The statement

A liquid adhesive of mean thickness h, density ρ, viscosity μ and surface tension γ covers a wafer that turns at angular speed ω. Near radius r the wafer carries shallow circular ridges of height s = s₀ cos kx, where x is the distance outward from r and k = 2π/λ. In the steady state the free surface carries a ripple of the same wavelength λ and of amplitude Ts₀, with

T = 1/√(1 + B²),  B = γhk³/(3ρω²r) = (kℓ)³,  ℓ = [γh/(3ρω²r)]^(1/3).  (1)

1. On "liquid adhesive": the premises

The adhesive is Newtonian, incompressible and non-volatile, with uniform ρ, μ and γ. It does not slip on the wafer, and the gas above it has uniform pressure and exerts no shear. In the frame of the wafer the centrifugal force per unit volume, f = ρω²r, is kept, while the Coriolis force and the inertia of the relative flow are left out. Gravity is left out until comment 9.

Height z is measured from the mean level of the wafer. The free surface lies at z = h + η(x, t), so the local thickness is H = h + η − s. For a periodic pattern both s and η have zero mean. The film is slender (kh ≪ 1), the topography is shallow (s₀ ≪ h), and the pattern is short compared with the radius (kr ≫ 1). A prime denotes ∂/∂x.

2. On the flux: how the wafer reaches the surface

In a slender film the pressure is uniform across the thickness and is set by the curvature of the surface: p = −γη″ relative to the gas. The force per unit volume along x is therefore G = f − p′ = f + γη‴. Let n = z − s be the height above the wafer. The velocity obeys μ ∂²u/∂n² = −G, with u = 0 at n = 0 and ∂u/∂n = 0 at n = H, so u = (G/μ)(Hn − n²/2). Integration over n gives the flux per unit width q, and conservation of volume gives the equation of motion:

q = H³(f + γη‴)/(3μ),  ∂H/∂t + q′ = 0.  (2)

The wafer enters (2) through H, while the capillary force depends on η. A level surface over a ridged wafer has H = h − s and carries the flux f(h − s)³/(3μ), which varies with x. For f > 0 a level surface therefore cannot be steady: liquid collects where the film narrows in the direction of flow.

3. On "steady": the film is thinning

A uniform film on a flat wafer carries q = ρω²rh³/(3μ). In cylindrical geometry its thickness changes at the rate

dh/dt = −(1/r) ∂(rq)/∂r = −2ρω²h³/(3μ).

This rate is independent of r, so the film stays uniform as it thins. Its thinning time is

τ = h/|dh/dt| = 3μ/(2ρω²h²).  (3)

The local model (2) treats x as a straight coordinate and freezes f and h at their present values. "Steady" means time-independent in that model. It describes the thinning film under the further premise that the surface settles in a time short compared with τ, which comment 7 turns into an inequality.

4. On "shallow": where the 3 comes from

To first order in s and η, H³ = h³ + 3h²(η − s). The flux becomes

q = fh³/(3μ) + c(η − s) + Dη‴,  c = fh²/μ,  D = γh³/(3μ).  (4)

The speed c is the derivative of the flux fH³/(3μ) with respect to thickness. Because that flux is cubic, c is three times the mean velocity fh²/(3μ). The 3 thus cancels in c and survives in D, and the ratio D/c = γh/(3f) = ℓ³ carries it into (1). Since s does not depend on time, (2) reduces to

∂η/∂t + c(η − s)′ + Dη⁗ = 0.  (5)

5. On the smallest model: two amplitudes

Take the two basis functions cos kx and sin kx, and write

η = a(t) cos kx + b(t) sin kx.

One derivative turns each function into a multiple of the other, and four derivatives multiply each by k⁴. Substitution in (5) therefore leaves no remainder. The coefficients of cos kx and sin kx give

da/dt = −σa − νb,
db/dt = ν(a − s₀) − σb,  (6)

with ν = ck and σ = Dk⁴. The rate ν describes transport by the centrifugal flow, which rotates the pair (a, b). The rate σ describes capillary levelling, which shrinks it. Their ratio is

σ/ν = γh³k³/(3ρω²rh²) = γhk³/(3ρω²r) = B.  (7)

Both rates are proportional to 1/μ, so the viscosity drops out of B.

One amplitude is too few. With b held at zero, the steady form of (6) would demand both a = 0 and a = s₀. Moreover, the matrix of (6), with rows (−σ, −ν) and (ν, −σ), has the eigenvalues −σ ± iν. For ν > 0 it has no real eigenvector, so no single real combination of a and b obeys a closed equation.

6. On "amplitude ratio": there is also a phase

In the steady state the first of equations (6) gives b = −Ba. The second then gives a(1 + B²) = s₀. Hence

a = s₀/(1 + B²),  b = −Bs₀/(1 + B²),

and the surface is

η = Ts₀ cos(kx + φ),  T = √(a² + b²)/s₀ = 1/√(1 + B²),  φ = arctan B.  (8)

The two-amplitude model thus reproduces (1). It also places each surface crest at a distance φ/k upstream of a wafer crest, towards the axis, and this shift is less than a quarter wavelength. The capillary pressure γk²η is then higher on the upstream flank of a ridge than on the downstream flank. It pushes liquid over the ridge, where the film is thin, and so keeps the flux uniform.

Subtracting s from (8) gives the variation in thickness:

H − h = −BTs₀ sin(kx + φ).  (9)

The surface ripple has relative amplitude T, the thickness variation has relative amplitude BT, and T² + (BT)² = 1. For B → 0 the film has uniform thickness and its surface copies the wafer. For B → ∞ the ripple falls as s₀/B, and the thickness takes up the whole profile. At B = 1, that is at λ = 2πℓ, both amplitudes equal s₀/√2.

7. On reaching the steady state

Define the complex amplitude A = a − ib, so that η = Re(A e^(ikx)). The pair (6) becomes dA/dt = −σA − iν(A − s₀), with the solution

A(t) = Aₛ + [A(0) − Aₛ] e^(−(σ + iν)t),  Aₛ = s₀/(1 − iB).  (10)

The transient is a wave that travels outward at speed c and decays at rate σ. Since σ > 0, every initial pair (a, b) tends to the steady state (8). The transient starts with amplitude Ts₀ if the surface is initially level, and with amplitude BTs₀ if the film initially has uniform thickness.

The settling time 1/σ = 3μ/(γh³k⁴) contains the viscosity but not the spin speed. With (3), the premise of comment 3 reads

στ = γhk⁴/(2ρω²) = (3/2)krB ≫ 1.  (11)

The viscosity cancels here too, so a less viscous adhesive does not satisfy (11) any better. Settling and thinning take equally long at the wavelength λ₁ = 2π[γh/(2ρω²)]^(1/4), and (11) requires λ⁴ ≪ λ₁⁴.

8. On the numbers: a slowly spun temporary adhesive

Take a film with h = 50 µm, spun at ω = 20 rad/s and examined at r = 100 mm, over ridges with s₀ = 2 µm. The adhesive is a model liquid with the assumed values ρ = 1000 kg/m³, γ = 0.03 N/m and μ = 2 Pa s, and all numerical results belong to this model. Then

f = 40000 N/m³,  c = 50 µm/s,  τ = 3000 s,
ℓ = 232 µm,  2πℓ = 1.46 mm,  λ₁ = 7.35 mm.

Equations (7), (8) and (11) give the following values.

λ (mm) | B | T | φ (degrees) | 1/σ (s) | στ
0.75 | 7.35 | 0.1348 | 82.3 | 0.325 | 9240
1.5 | 0.919 | 0.7364 | 42.6 | 5.20 | 577
3.0 | 0.115 | 0.9935 | 6.55 | 83.2 | 36.1
6.0 | 0.0144 | 0.9999 | 0.822 | 1330 | 2.25

Each doubling of λ divides B by 8 and multiplies the settling time by 16. In the last row στ is below 3, so that row gives the steady state of the frozen model without meeting premise (11).

Equations (8) and (9) divide the wafer profile between the surface ripple T and the thickness variation BT, plotted here against λ for h = 50 µm, ω = 20 rad/s and r = 100 mm. The curves cross at 2πℓ = 1.46 mm: shorter ridges are mostly taken up by the thickness, while longer ones are copied by the surface. Near and beyond λ₁ = 7.35 mm premise (11) fails, and the curves describe only the frozen model.

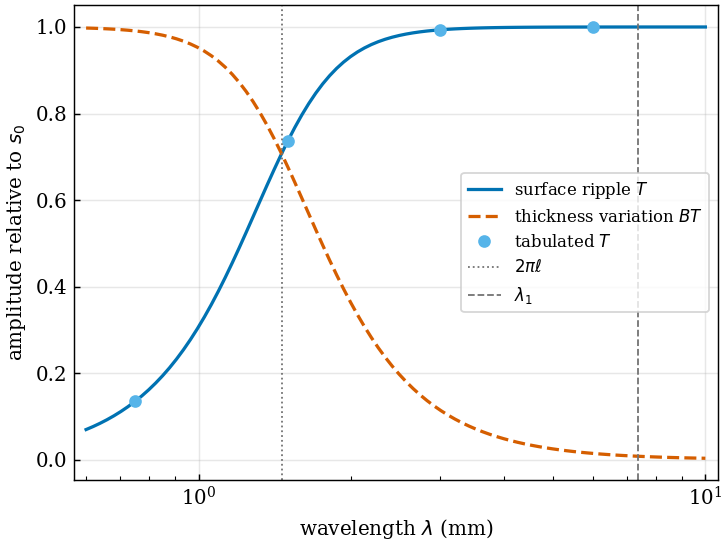

Take λ = 1.5 mm as the reference case. Its rates are ν = 0.209 s⁻¹ and σ = 0.192 s⁻¹, and its steady amplitudes are a = 1.08 µm and b = −0.996 µm. The surface crests lie 177 µm upstream of the wafer crests. A rigid flat carrier that just touches them leaves gaps of depth 2Ts₀ = 2.95 µm. The transient falls to 1 % of its initial size in 23.9 s, which is 0.80 % of τ.

To obtain a chosen ratio T at fixed h, k and r, invert (1):

ω² = γhk³T/[3ρr√(1 − T²)].

For T = 0.1 the reference case needs ω = 6.08 rad/s. This reduction leaves the settling time unchanged and lengthens τ. Since B is proportional to 1/r, the ripple also depends on position. At the original speed the same pattern has T = 0.263 at r = 25 mm, against 0.736 at r = 100 mm.

9. On "along the radial flow", and on gravity

Keep f uniform and directed along x, but let the wavevector make an angle α with that direction, 0 ≤ α < π/2. The transport term in (5) still differentiates along x, so ν becomes ck cos α. The levelling term becomes D∇⁴η, so σ is unchanged. Equation (1) then holds with B replaced by B/cos α. For ridges that run radially, α = π/2, the forcing in (6) vanishes and the ripple decays to zero at rate σ.

For a horizontal wafer with the film on top, gravity adds ρg(h + η − z) to the pressure and hence −ρgη′ to G. This multiplies σ, and with it B, by 1 + ρg/(γk²), and leaves ν unchanged. With g = 9.81 m/s² the factor is 1.019 in the reference case, and T changes from 0.736 to 0.730.

10. On general profiles: one pair of amplitudes per wavenumber

In the steady state the flux (4) is uniform. With zero means for s and η this gives

η + ℓ³η‴ = s.  (12)

The equation is linear with constant coefficients, so each Fourier component of a shallow profile is a separate copy of the two-amplitude model. Its complex amplitude is divided by 1 − i(kℓ)³. Let ⟨…⟩ denote the mean over a period. Parseval's theorem and T² + (BT)² = 1 give

⟨η²⟩ + ⟨(η − s)²⟩ = ⟨s²⟩.

For a given wafer, any reduction in the mean-square ripple therefore reappears as mean-square variation in thickness.

A step tests the sum over components against a direct solution of (12). Measure heights from the lower level, take s = d for x < 0 and s = 0 for x > 0 with d ≪ h, and let h be the thickness far from the step. With X = x/ℓ, the homogeneous solutions are e^(mX) with m³ = −1, that is m = −1 and m = (1 ± i√3)/2. The first is bounded downstream and the other two are bounded upstream. Continuity of η, η′ and η″ at the step fixes the three coefficients:

η = d[1 − (2/3) e^(X/2) cos(√3X/2)] for X < 0,
η = (d/3) e^(−X) for X > 0.  (13)

The same step is the superposition s = d/2 − (d/π) ∫ sin(kx) dk/k, taken from 0 to ∞. By (8), each sin kx passes to the surface as T sin(kx + φ). At x = 0 this equals B/(1 + B²), and dk/k = dB/(3B), so

η(0) = d/2 − [d/(3π)] ∫ dB/(1 + B²) = d/2 − d/6 = d/3,

in agreement with (13).

The highest point of (13) lies at X = −5π/(3√3), which is 702 µm upstream of the step for the film of comment 8. There the surface stands above its far upstream level by (d/√3) e^(−5π/(6√3)) = 0.127 d. A step down in the direction of flow thus raises a ridge on the surface even though T ≤ 1 at every wavenumber.

11. On finite depth: the first mode outside the pair

Return to s = s₀ cos kx and put θ = kx, ε = s₀/h, y = η/h and ξ = (H − h)/h = y − ε cos θ. Without linearisation, the steady form of (2) is

(1 + ξ)³(1 + 3B d³y/dθ³) = Q,

where the constant Q is the flux divided by fh³/(3μ). Divide by (1 + ξ)³ and expand. The mean of the first-order terms shows that Q − 1 is of second order, and through that order

ξ + B d³y/dθ³ = 2ξ² + (Q − 1)/3.

Averaging over a period gives Q = 1 − 6⟨ξ²⟩. With ξ = −εBT sin(θ + φ) from (9), this is Q = 1 − 3ε²B²T², so the ridges reduce the flux at fixed mean thickness. The right side then equals −ε²B²T² cos(2θ + 2φ).

This term acts in (12) like an added wafer profile of wavenumber 2k, for which B is replaced by 8B. It contains no part of wavenumber k, so the amplitudes a and b receive no correction at order ε². The ratio of the second harmonic of the surface to the fundamental is, at leading order,

εB²/√[(1 + B²)(1 + (8B)²)] < ε/8.

The bound follows because the square root exceeds 8B². In the reference case ε = 0.040 and the ratio is 0.34 %.

12. On finite thickness: the same ratio from Stokes flow

Keep the topography shallow and the flow steady, but let K = kh take any value for which the slope of the ridges is small, ks₀ ≪ 1. The flat film moves with velocity U = (f/μ)(hz − z²/2). Write the velocity perturbation along x and z as (∂ψ/∂z, −∂ψ/∂x), with

ψ = (fh²/μ) Re[Ψ(Z) e^(ikx)],  Z = (z − h)/h.

The Stokes equations require (d²/dZ² − K²)²Ψ = 0, so

Ψ = (C₁ + C₂Z) cosh KZ + (C₃ + C₄Z) sinh KZ.

The surface η = Re(A e^(ikx)) is a streamline, is free of shear, and has a normal stress that balances surface tension. Linearised at Z = 0, with the pressure taken from the momentum equation along x, these three conditions read

Ψ = −A/2,  d²Ψ/dZ² + K²Ψ = A,  d³Ψ/dZ³ − 3K² dΨ/dZ = 3iBA.

They give C₁ = −A/2, C₄ = (A/2)(1 + K²)/K and C₃ = −(3i/2)BA/K³. Zero velocity on the displaced wafer surface requires Ψ = 0 and dΨ/dZ = −s₀ at Z = −1. Eliminating C₂ between these two conditions leaves

C₁ cosh²K − C₃(sinh K cosh K − K) − KC₄ = −s₀ cosh K,

and therefore

A/s₀ = (2 cosh K)/[1 + K² + cosh²K − 3iB(sinh K cosh K − K)/K³].  (14)

In the reference case K = 0.209, and the modulus of (14) is 0.732, against 0.736 from (1). At λ = 0.75 mm, where K = 0.419, the two values are 0.141 and 0.135.

As K → 0 at fixed B, the quotient (sinh K cosh K − K)/K³ tends to 2/3, and (14) tends to 1/(1 − iB), the steady solution (10) of the two-amplitude model. At fixed B the right side of (14) is even in K, so the corrections to (1) from finite thickness begin at order (kh)².